# The Hubbard force in DFT+U with Löwdin projectors

The Hubbard energy of DFT+U depends on the nuclear positions through the localised functions on which the Kohn–Sham orbitals are projected. This page derives the resulting force, first for any differentiable set of projector functions and then for Löwdin-orthogonalised atomic orbitals. It ends with a model of antiferromagnetic NiO with a displaced oxygen atom.

## 1. Premises and definitions

Let $R$ be one Cartesian coordinate of one nucleus and $F=-dE/dR$ the force along it. The total derivative $d/dR$ follows the self-consistent solution as the nucleus moves. The symbol $\partial$ means the derivative with respect to $R$ with the Kohn–Sham orbitals held fixed. The system is finite, or is a fixed periodic supercell sampled at the $\Gamma$ point. The results hold under five premises.

1. **Fixed basis.** Spins are collinear, $\sigma=\uparrow,\downarrow$. The orbitals $\psi_{l\sigma}$ are expanded in a finite basis that does not depend on the nuclear positions, and neither does their constraint $\langle\psi_{l\sigma}|\psi_{l'\sigma}\rangle=\delta_{ll'}$. Plane waves with norm-conserving pseudopotentials meet this premise.
2. **Fixed occupations.** The occupation numbers $0\le f_{l\sigma}\le1$ do not change with $R$.
3. **Energy.** The total energy is $E=E_0+E_U$, where $E_0$ is the Kohn–Sham energy including the ion–ion term. The parameter $U$ in $E_U$ is a constant.
4. **Self-consistency.** The orbitals are eigenfunctions of the Hamiltonian that they generate, Hubbard potential included, and are differentiable in $R$.
5. **Atomic orbitals.** There are $N$ linearly independent atomic orbitals $\varphi_\mu$, each a differentiable function of the position of its own nucleus and independent of the other nuclei. The set contains the correlated shells and may contain ligand orbitals.

The orbitals enter the energy through the density operators

$$\rho^\sigma=\sum_l f_{l\sigma}\,|\psi_{l\sigma}\rangle\langle\psi_{l\sigma}| . \tag{1}$$

The overlap matrix $O$ and the Löwdin functions $\chi_\mu$ are

$$O_{\mu\nu}=\langle\varphi_\mu|\varphi_\nu\rangle,\qquad T=O^{-1/2},\qquad |\chi_\mu\rangle=\sum_\nu|\varphi_\nu\rangle\,T_{\nu\mu}. \tag{2}$$

For a nonzero column $x$, the number $x^\dagger Ox$ is the squared norm of $\sum_\mu x_\mu\varphi_\mu$, which is positive by premise 5. Hence $O$ is positive definite, and $T$ is defined as the unique positive definite square root of $O^{-1}$. The Löwdin functions are orthonormal because their overlap matrix is $TOT=1$.

For a correlated orbital write $\mu=(I,m)$, with $I$ the Hubbard site and $m$ the orbital within its shell. The occupation matrix of one site and spin is

$$n^{I\sigma}_{mm'}=\langle\chi_{Im}|\rho^\sigma|\chi_{Im'}\rangle , \tag{3}$$

and the Hubbard energy is

$$E_U=\frac U2\sum_{I\sigma}\mathrm{Tr}\left[n^{I\sigma}\left(1-n^{I\sigma}\right)\right]. \tag{4}$$

The matrix $n^{I\sigma}$ is Hermitian because $\rho^\sigma$ is. It can be complex, so the order of its indices has to be kept.

## 2. First-order change of the Hubbard energy

Let one occupation matrix change by $\delta n$. To first order, $n-n^2$ changes by $\delta n-n\,\delta n-\delta n\,n$. The last two terms have equal traces by cyclic invariance, so

$$\delta E_U=\sum_{I\sigma}\sum_{mm'}v^{I\sigma}_{m'm}\,\delta n^{I\sigma}_{mm'},\qquad v^{I\sigma}_{m'm}=\frac U2\left(\delta_{mm'}-2n^{I\sigma}_{m'm}\right). \tag{5}$$

The matrix $v^{I\sigma}$ is Hermitian. Its indices stand in the opposite order to those of $\delta n$ because the sum is the trace of a product.

By (3), $n$ can change for two reasons: the density operator changes, or the projector functions do. Take the first, for which $\delta n_{mm'}=\langle\chi_{Im}|\delta\rho^\sigma|\chi_{Im'}\rangle$. Inserting this in (5) gives $\delta E_U=\sum_\sigma\mathrm{Tr}[V_U^\sigma\,\delta\rho^\sigma]$ with the Hubbard potential

$$V_U^\sigma=\sum_I\sum_{mm'}|\chi_{Im'}\rangle\,v^{I\sigma}_{m'm}\,\langle\chi_{Im}| . \tag{6}$$

The Kohn–Sham Hamiltonian $H_0^\sigma$ is defined in the same way by $\delta E_0=\sum_\sigma\mathrm{Tr}[H_0^\sigma\,\delta\rho^\sigma]$. Premise 4 then reads

$$H^\sigma\psi_{l\sigma}=\epsilon_{l\sigma}\psi_{l\sigma},\qquad H^\sigma=H_0^\sigma+V_U^\sigma . \tag{7}$$

## 3. The response of the orbitals drops out

The energy depends on $R$ explicitly and through $\rho^\sigma$. The chain rule gives

$$\frac{dE}{dR}=\partial E_0+\partial E_U+\sum_\sigma\mathrm{Tr}\left[H^\sigma\frac{d\rho^\sigma}{dR}\right]. \tag{8}$$

By premise 2, differentiating (1) acts on the orbitals and leaves $f_{l\sigma}$ alone. By premise 1, the derivative $\psi'_{l\sigma}=d\psi_{l\sigma}/dR$ lies in the space spanned by the basis, which is the space in which (7) is solved. We may therefore replace $H^\sigma$ by its eigenvalue:

$$\mathrm{Tr}\left[H^\sigma\frac{d\rho^\sigma}{dR}\right]=\sum_l f_{l\sigma}\left(\langle\psi_{l\sigma}|H^\sigma|\psi'_{l\sigma}\rangle+\langle\psi'_{l\sigma}|H^\sigma|\psi_{l\sigma}\rangle\right)=\sum_l f_{l\sigma}\epsilon_{l\sigma}\frac{d}{dR}\langle\psi_{l\sigma}|\psi_{l\sigma}\rangle=0 .$$

The last equality holds because each norm equals 1 at every $R$. This is the Hellmann–Feynman argument, and it leaves

$$F=F_0+F_U,\qquad F_0=-\partial E_0,\qquad F_U=-\partial E_U . \tag{9}$$

Here $F_0$ is the Kohn–Sham force expression evaluated with the DFT+U orbitals. Applying (5) to the change at fixed orbitals gives the Hubbard force:

$$\boxed{F_U=-\frac U2\sum_{I\sigma}\sum_{mm'}\left(\delta_{mm'}-2n^{I\sigma}_{m'm}\right)\partial n^{I\sigma}_{mm'}} \tag{10}$$

The cancellation in (8) used the full Hamiltonian, so it applies to the sum $E_0+E_U$. For the Hubbard energy taken separately,

$$-\frac{dE_U}{dR}=F_U-\sum_\sigma\mathrm{Tr}\left[V_U^\sigma\frac{d\rho^\sigma}{dR}\right]. \tag{11}$$

A finite-difference check must therefore compare $F_U$ with differences of $E_U$ at frozen orbitals, or $F_0+F_U$ with differences of the self-consistent total energy.

## 4. Reduction to projector derivatives

At fixed orbitals $\rho^\sigma$ is constant, so the derivative of (3) consists of two projector terms:

$$\partial n^{I\sigma}_{mm'}=\langle\partial\chi_{Im}|\rho^\sigma|\chi_{Im'}\rangle+\langle\chi_{Im}|\rho^\sigma|\partial\chi_{Im'}\rangle . \tag{12}$$

Multiply by $v^{I\sigma}_{m'm}$ and sum over $m$ and $m'$. The complex conjugate of the second sum is $\sum_{mm'}v^{I\sigma}_{mm'}\langle\partial\chi_{Im'}|\rho^\sigma|\chi_{Im}\rangle$, because $v^{I\sigma}$ and $\rho^\sigma$ are Hermitian. Exchanging the names $m$ and $m'$ turns this into the first sum. The two sums thus add to twice the real part of one:

$$F_U=-2\,\mathrm{Re}\sum_{I\sigma}\sum_{mm'}v^{I\sigma}_{m'm}\,\langle\partial\chi_{Im}|\rho^\sigma|\chi_{Im'}\rangle . \tag{13}$$

The steps from (5) to (13) have not used the form (2), so they hold for any differentiable projector functions. For Löwdin functions the product rule gives

$$|\partial\chi_\mu\rangle=\sum_\nu|\partial\varphi_\nu\rangle\,T_{\nu\mu}+\sum_\nu|\varphi_\nu\rangle\,X_{\nu\mu},\qquad X=\partial\left(O^{-1/2}\right). \tag{14}$$

The first term moves the atomic orbitals at fixed mixing coefficients. The second changes the coefficients, in response to the change of the overlap,

$$(\partial O)_{\mu\nu}=\langle\partial\varphi_\mu|\varphi_\nu\rangle+\langle\varphi_\mu|\partial\varphi_\nu\rangle . \tag{15}$$

By premise 5, $\partial\varphi_\nu$ vanishes unless $\varphi_\nu$ belongs to the displaced nucleus. The nonzero elements of $\partial O$ therefore lie in the rows and columns of that atom.

For an orbital that moves rigidly with its nucleus at $\mathbf R$, the coefficient of the plane wave $e^{i\mathbf G\cdot\mathbf r}$ depends on position through the factor $e^{-i\mathbf G\cdot\mathbf R}$. Differentiating along the Cartesian direction $\alpha$ then multiplies that coefficient by $-iG_\alpha$. The remaining unknown in (14) is $X$.

## 5. Derivative of the inverse square root

The matrices $O$ and $\partial O$ need not commute, so we differentiate matrix identities and keep the order of the factors. From $OO^{-1}=1$ follows $\partial(O^{-1})=-O^{-1}(\partial O)O^{-1}$. Differentiating $TT=O^{-1}$ then gives a linear equation for $X$, of the Sylvester type:

$$XT+TX=-O^{-1}(\partial O)\,O^{-1}. \tag{16}$$

Diagonalise the overlap at the current geometry as $O=Q\,\mathrm{diag}(z_1,\dots,z_N)\,Q^\dagger$, with $Q$ unitary and all $z_i>0$. For any matrix $A$ write $\tilde A=Q^\dagger AQ$. In particular, $\widetilde{\partial O}=Q^\dagger(\partial O)Q$ is formed by differentiating first and transforming afterwards, so no derivative of $Q$ is needed.

In this basis $T$ and $O^{-1}$ are diagonal, with elements $z_i^{-1/2}$ and $z_i^{-1}$. Equation (16) separates into one equation for each element:

$$\tilde X_{ij}\left(\frac1{\sqrt{z_j}}+\frac1{\sqrt{z_i}}\right)=-\frac{(\widetilde{\partial O})_{ij}}{z_iz_j}. \tag{17}$$

The bracket is positive, so the linear map $X\mapsto XT+TX$ is invertible and the solution is unique. This map is the derivative of $T\mapsto T^2$, so the inverse function theorem also establishes that $T$ is differentiable, as (14) supposed. Writing the bracket as $(\sqrt{z_i}+\sqrt{z_j})/\sqrt{z_iz_j}$ and dividing by it gives

$$\boxed{\tilde X_{ij}=-\frac{(\widetilde{\partial O})_{ij}}{\sqrt{z_iz_j}\,\left(\sqrt{z_i}+\sqrt{z_j}\right)},\qquad X=Q\tilde XQ^\dagger} \tag{18}$$

We abbreviate this as $\tilde X_{ij}=-K_{ij}(\widetilde{\partial O})_{ij}$, where $K_{ij}$ is the reciprocal of the denominator. Since $K$ is real and symmetric and $\partial O$ is Hermitian, $X$ is Hermitian. Three further properties follow.

**Degenerate eigenvalues.** The denominator contains no difference of eigenvalues. For $z_i=z_j=z$ it equals $2z^{3/2}$, so (18) applies unchanged to a degenerate overlap matrix. By uniqueness, $X$ does not depend on the choice of eigenvectors within a degenerate subspace.

**The scalar rule.** The expression $-\tfrac12O^{-3/2}\partial O$ has the elements $-(\widetilde{\partial O})_{ij}/(2z_i^{3/2})$. The denominator in (18) increases strictly with $z_j$, so it equals $2z_i^{3/2}$ if and only if $z_j=z_i$. The scalar rule therefore gives $X$ if and only if $\partial O$ has no elements between different eigenvalues, that is, when it commutes with $O$.

**A bound.** With $z_{\min}$ the smallest eigenvalue, $K_{ij}\le1/(2z_{\min}^{3/2})$. The Frobenius norm, defined by $\|A\|^2=\sum_{ij}|A_{ij}|^2$, is unchanged by unitary transformations, and hence

$$\|X\|\le\frac{\|\partial O\|}{2z_{\min}^{3/2}} . \tag{19}$$

## 6. The force in matrix form

Define two $N\times N$ matrices from the projections of the orbitals on the atomic functions and their derivatives:

$$M^\sigma_{\mu\nu}=\langle\varphi_\mu|\rho^\sigma|\varphi_\nu\rangle,\qquad L^\sigma_{\mu\nu}=\langle\partial\varphi_\mu|\rho^\sigma|\varphi_\nu\rangle .$$

By (2) and (3), $n^{I\sigma}$ is the diagonal block of site $I$ in $TM^\sigma T$. By (14) and the Hermiticity of $T$ and $X$, the element $\langle\partial\chi_\mu|\rho^\sigma|\chi_\nu\rangle$ is the $\mu\nu$ element of $TL^\sigma T+XM^\sigma T$. Equation (12) becomes

$$\partial n^{I\sigma}=\left[T\left(L^\sigma+L^{\sigma\dagger}\right)T+XM^\sigma T+TM^\sigma X\right]_{\text{block }I}. \tag{20}$$

Let $W^\sigma$ be the $N\times N$ matrix that has the blocks $v^{I\sigma}$ on its diagonal and zeros elsewhere. Then (13) splits as $F_U=F_\varphi+F_X$, with

$$F_\varphi=-2\,\mathrm{Re}\sum_\sigma\mathrm{Tr}\left[W^\sigma TL^\sigma T\right],\qquad F_X=-2\,\mathrm{Re}\sum_\sigma\mathrm{Tr}\left[W^\sigma XM^\sigma T\right]. \tag{21}$$

### Forces on ligands

If the projectors are the bare orbitals, $\chi_{Im}=\varphi_{Im}$, displacing an atom without a Hubbard shell leaves all of them unchanged, and (13) gives zero. Löwdin projectors contain the ligand orbitals, so a ligand can feel a Hubbard force.

To isolate this force, take a geometry at which $O=1$ but $\partial O\ne0$, and displace a ligand with orbitals $\varphi_p$. There $T=1$, and (18) gives $X=-\tfrac12\partial O$. The rows of $L^\sigma$ that belong to Hubbard orbitals vanish, so $F_\varphi=0$ and

$$F_U=\mathrm{Re}\sum_{I\sigma}\sum_{mm'}\sum_p v^{I\sigma}_{m'm}\,(\partial O)_{Im,p}\,M^\sigma_{p,Im'} . \tag{22}$$

Each term is the product of the Hubbard potential, the slope of a metal–ligand overlap and the density-matrix element across that bond.

### Cost for all nuclei

Forming $X$ by dense matrix products takes of order $N^3$ operations for each coordinate. The repetition can be avoided. Adding the trace in (21) to its complex conjugate gives

$$F_X=-\mathrm{Tr}[XC],\qquad C=\sum_\sigma\left(M^\sigma TW^\sigma+W^\sigma TM^\sigma\right).$$

In the eigenbasis this is $\sum_{ij}(\widetilde{\partial O})_{ij}K_{ij}\tilde C_{ji}$. Since $K$ is symmetric, it can be attached to $C$:

$$F_X=\mathrm{Tr}\left[(\partial O)\,Y\right],\qquad \tilde Y_{ij}=K_{ij}\tilde C_{ij},\qquad Y=Q\tilde YQ^\dagger . \tag{23}$$

The matrix $Y$ does not depend on which coordinate is varied, so it is built once. With a bounded number of orbitals per atom, each $\partial O$ has of order $N$ nonzero elements. Once these are known, each component of $F_X$ takes of order $N$ operations.

## 7. Illustration: a displaced oxygen atom in NiO

### Geometry

NiO has the rock-salt structure with type II antiferromagnetic order and a cubic lattice constant $a$ of 4.171 Å (compiled value, Liu 2019). In type II order the Ni spins are parallel within a (111) plane and alternate from one such plane to the next. The two Ni neighbours of an oxygen atom along a cube axis lie in adjacent planes and so have opposite spins.

Call them A and B and fix them at $-d_0$ and $+d_0$, where $d_0=a/2$. Displace the oxygen atom from the origin towards B by $u$ = 0.1 Å, so that the bond lengths are 2.1855 Å and 1.9855 Å. The coordinate $R$ is $u$, and a positive force points towards B.

### Model

We represent this Ni–O–Ni unit by one correlated $d$ orbital on each Ni atom and one $p$ orbital on the oxygen atom. All results below belong to this model and its assumed parameters. In a fixed orthonormal basis $e_A,e_p,e_B$, take

$$\varphi_A=e_A,\qquad \varphi_B=e_B,\qquad \varphi_p=s_Ae_A+\sqrt{1-r^2}\,e_p+s_Be_B,\qquad r^2=s_A^2+s_B^2 .$$

The Ni–Ni overlap is then zero. The phases are chosen to make both Ni–O overlaps positive, and their dependence on bond length is taken as

$$s_A=s_0\left(\frac{d_0}{d_0+u}\right)^{\kappa},\qquad s_B=s_0\left(\frac{d_0}{d_0-u}\right)^{\kappa},$$

with the assumed values $s_0$ = 0.1 and $\kappa$ = 4. This gives $s_A$ = 0.0829 and $s_B$ = 0.122. The slopes $\partial s_A=-\kappa s_A/(d_0+u)$ and $\partial s_B=\kappa s_B/(d_0-u)$ are −0.152 Å⁻¹ and 0.245 Å⁻¹.

The energy without the Hubbard term is modelled by three attractive separable wells:

$$E_0=\sum_\sigma\mathrm{Tr}[\rho^\sigma H_0],\qquad H_0=\sum_\mu w_\mu|\varphi_\mu\rangle\langle\varphi_\mu| .$$

We assume $w_A=w_B$ = −10 eV, $w_p$ = −12 eV and $U$ = 6 eV. All vectors are real and $\varphi_p$ is the one that moves, so (9) gives $F_0=-2w_p\sum_\sigma L^\sigma_{pp}$. The model has no repulsion between the ion cores. A pair potential would add the same amount to $F_0$ and to $-dE/du$ and leave $F_U$ unchanged.

### Overlap and its derivative

In the order $(A,p,B)$,

$$O=\begin{pmatrix}1&s_A&0\\ s_A&1&s_B\\ 0&s_B&1\end{pmatrix}.$$

The eigenvalues $1\mp r$, here 0.8527 and 1.147, have the eigenvectors $(s_A/r,\mp1,s_B/r)/\sqrt2$. The eigenvalue 1 has the eigenvector $(s_B,0,-s_A)/r$. Equation (18) gives $X_{Ap}$ = 0.0760 Å⁻¹ and $X_{Bp}$ = −0.126 Å⁻¹ for the two bonds. The commutator $[O,\partial O]$ has the $AB$ element $s_A\partial s_B-s_B\partial s_A$ = 0.0388 Å⁻¹, so the scalar rule does not apply.

### Self-consistent state

Each spin has two electrons in the three orbitals. Thus $\rho^\sigma=1-|h^\sigma\rangle\langle h^\sigma|$, where the empty state $h^\sigma$ is the highest eigenvector of $H^\sigma$. Each occupation matrix is a single number, $n^{I\sigma}=1-|\langle\chi_I|h^\sigma\rangle|^2$.

We start from the antiferromagnetic choice $h^\uparrow=\chi_B$, $h^\downarrow=\chi_A$ and iterate (6) and (7) to self-consistency. Equations (20) and (10) then give the following values.

| Site and spin | $n$ | $\partial n$ (Å⁻¹) | $-\tfrac U2(1-2n)\,\partial n$ (eV/Å) |
|---|---|---|---|
| A, ↑ | 0.9983 | 0.0021 | 0.0061 |
| A, ↓ | 0.0390 | 0.0291 | -0.0804 |
| B, ↑ | 0.0745 | -0.0644 | 0.1645 |
| B, ↓ | 0.9982 | -0.0024 | -0.0073 |

The spin polarisations $n^\uparrow-n^\downarrow$ are 0.959 on A and −0.924 on B. The two largest force terms come from the minority spins, A↓ and B↑. Each pulls the oxygen atom towards its own Ni site, and the term of the shorter bond is the larger.

### Forces

The table compares the analytic forces with central differences taken at $u\pm\Delta u$, with $\Delta u$ = 0.0001 Å.

| Quantity | Value (eV/Å) |
|---|---|
| $F_\varphi$ from (21) | -0.0497 |
| $F_X$ from (21) | 0.1326 |
| **Hubbard force** $F_U=F_\varphi+F_X$ | **0.0829** |
| $-\Delta E_U/\Delta u$, orbitals frozen | 0.0829 |
| $F_0$ | 0.6802 |
| $F_0+F_U$ | 0.7631 |
| $-\Delta E/\Delta u$, self-consistent at each geometry | 0.7631 |

The frozen-orbital difference reproduces $F_U$, and the self-consistent difference of the total energy reproduces $F_0+F_U$, as (9) requires. The self-consistent difference of the Hubbard energy taken separately gives $-dE_U/du$ = −0.36 eV/Å. Its sign is opposite to that of $F_U$, because it includes the orbital response in (11).

The oxygen atom of the model carries no Hubbard term, yet it feels a Hubbard force of 0.0829 eV/Å towards the nearer Ni atom. Bare atomic projectors would give zero for this force, and Löwdin projectors with $X$ omitted would give $F_\varphi$ = −0.0497 eV/Å, which points the opposite way.

Does omitting $X$ reverse the force at other displacements too? The plot shows $F_U$ and its two parts from (21) against $u$, with the state made self-consistent at each geometry and with $U$ = 6 eV, $s_0$ = 0.1, $\kappa$ = 4 and the well depths held fixed. All three vanish by symmetry at $u=0$; elsewhere in the range shown $F_\varphi$ points away from the nearer Ni atom, and only the larger, opposite term $F_X$ turns the Hubbard force towards it.

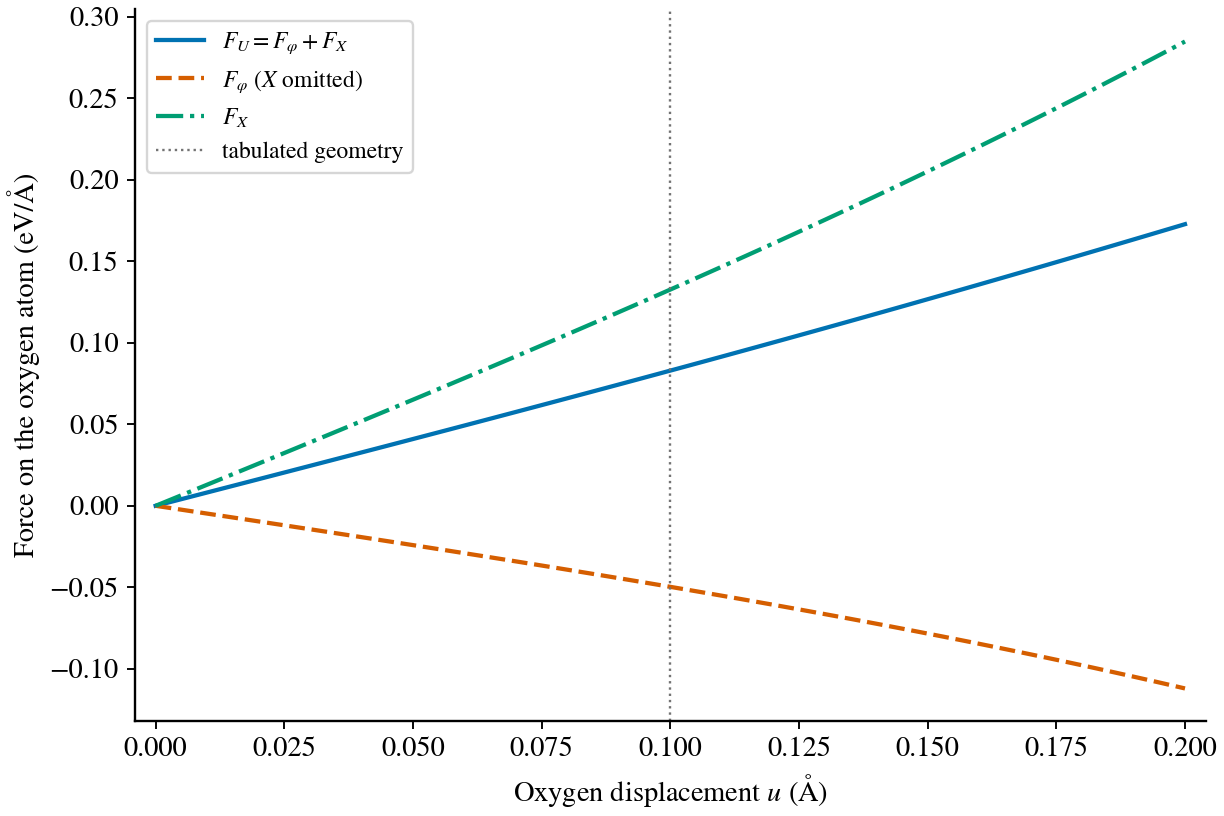

